## Apparent pressure exponent for parallel molecular and atomic oxidation

Let the Si face of 4H-SiC oxidise in dry O$_2$ at 1100 °C. Write $R=dx/dt$ for the growth rate at a fixed oxide thickness $x$, and $P$ for the partial pressure of O$_2$. The model has two premises:

- Molecular and atomic oxygen act in parallel, each at a rate proportional to its own partial pressure, with coefficients $k_m$ and $k_a$ that depend on $x$ and temperature but not on pressure.
- The gas is ideal and in dissociation equilibrium, O$_2\rightleftharpoons 2$O, so that $p_\mathrm{O}=\sqrt{K p^\circ P}$, where $K$ is the equilibrium constant and $p^\circ$ the standard pressure.

With $a=k_m$ and $b=k_a\sqrt{Kp^\circ}$, the rate is

$$R=aP+bP^{1/2},\qquad f=\frac{bP^{1/2}}{R},$$

where $f$ is the atomic share of the total rate. At $P_0=$ 0.1 atm the share is assumed to be $f_0=$ 0.6. The task is to find the factor by which $R$ grows between $P_0$ and $P_1=$ 4 atm at the same thickness.

### Wrong attempt

**This attempt is wrong.** The local exponent at $P_0$ is

$$n_0=\left.\frac{d\ln R}{d\ln P}\right|_{P_0}=1-\frac{f_0}{2}=0.700.$$

Integration from $P_0$ to $P_1$ then gives

$$\ln\frac{R_1}{R_0}=n_0\ln\frac{P_1}{P_0},$$

and hence $R_1/R_0=$ 13.2.

### Symptom

The molecular channel supplies $(1-f_0)R_0$ at $P_0$ and is proportional to $P$. At $P_1$ it alone supplies

$$(1-f_0)\frac{P_1}{P_0}R_0=16\,R_0.$$

The attempt's total is smaller than this one part, although the atomic part is positive.

### Faulty line

The fault is in the integrated equation. It takes $n$ out of the integral over $\ln P$ as a constant, but $n$ contains $f$, and $f$ changes with $P$.

### Mended derivation

Differentiation at fixed $x$ and temperature gives

$$n=\frac{aP+\tfrac12 bP^{1/2}}{R}=(1-f)+\frac f2=1-\frac f2 .$$

Since $0\le f\le1$, it follows that $\tfrac12\le n\le1$. The share itself obeys

$$\frac{df}{d\ln P}=f\left(\tfrac12-n\right)=-\frac{f(1-f)}2,
\qquad
\frac{dn}{d\ln P}=\frac{f(1-f)}4 .$$

With both channels active, $n$ therefore rises with pressure. The integral must keep this variation:

$$\ln\frac{R_1}{R_0}=\int_{\ln P_0}^{\ln P_1} n\,d\ln P .$$

Its value follows directly from the rate law:

$$\frac{R_1}{R_0}=(1-f_0)\frac{P_1}{P_0}+f_0\sqrt{\frac{P_1}{P_0}} .$$

### Size of the error

| Quantity | Constant $n$ (wrong) | Varying $n$ |
|---|---|---|
| $R_1/R_0$ | 13.2 | 19.8 |
| $f$ at $P_1$ | 0.6 | 0.192 |
| $n$ at $P_1$ | 0.700 | 0.904 |

The wrong attempt underestimates the rate at $P_1$ by 33.2 %. The mean exponent over the interval, $\ln(R_1/R_0)/\ln(P_1/P_0)$, is 0.809, which lies between the two local values. These numbers belong to the model with the assumed $f_0$.

The sign of the error does not depend on that choice. For $0<f<1$, $\ln R$ is a strictly convex function of $\ln P$, so its tangent at $P_0$ lies below the curve at every other pressure. Extrapolation with a constant local exponent thus underestimates the rate towards both higher and lower pressure.

The straight line of constant $n$ touches the curve of the full rate law at $P_0$ and falls below it on both sides, by more the further the pressure is from $P_0$. Plotted is $R/R_0$ against $P$ on logarithmic axes, at fixed thickness and temperature, with $P_0=$ 0.1 atm and $f_0=$ 0.6.

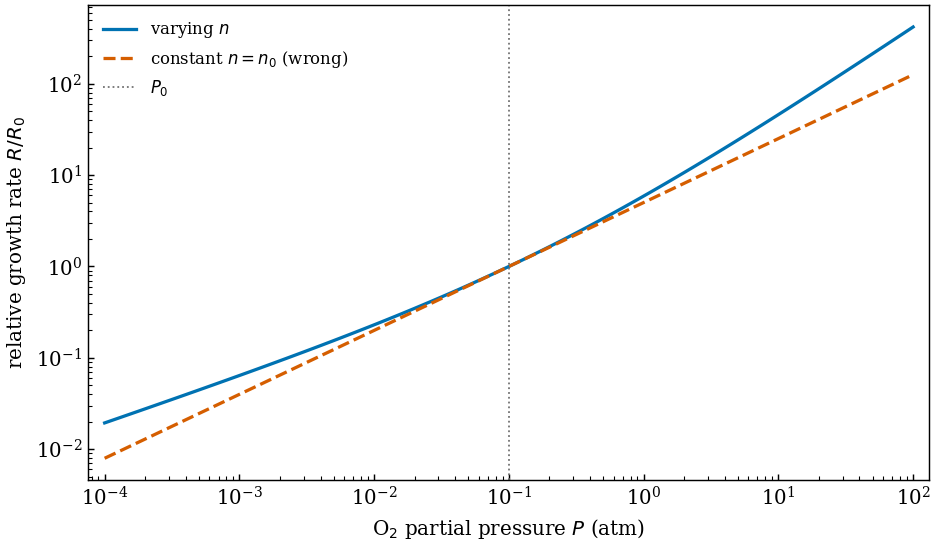

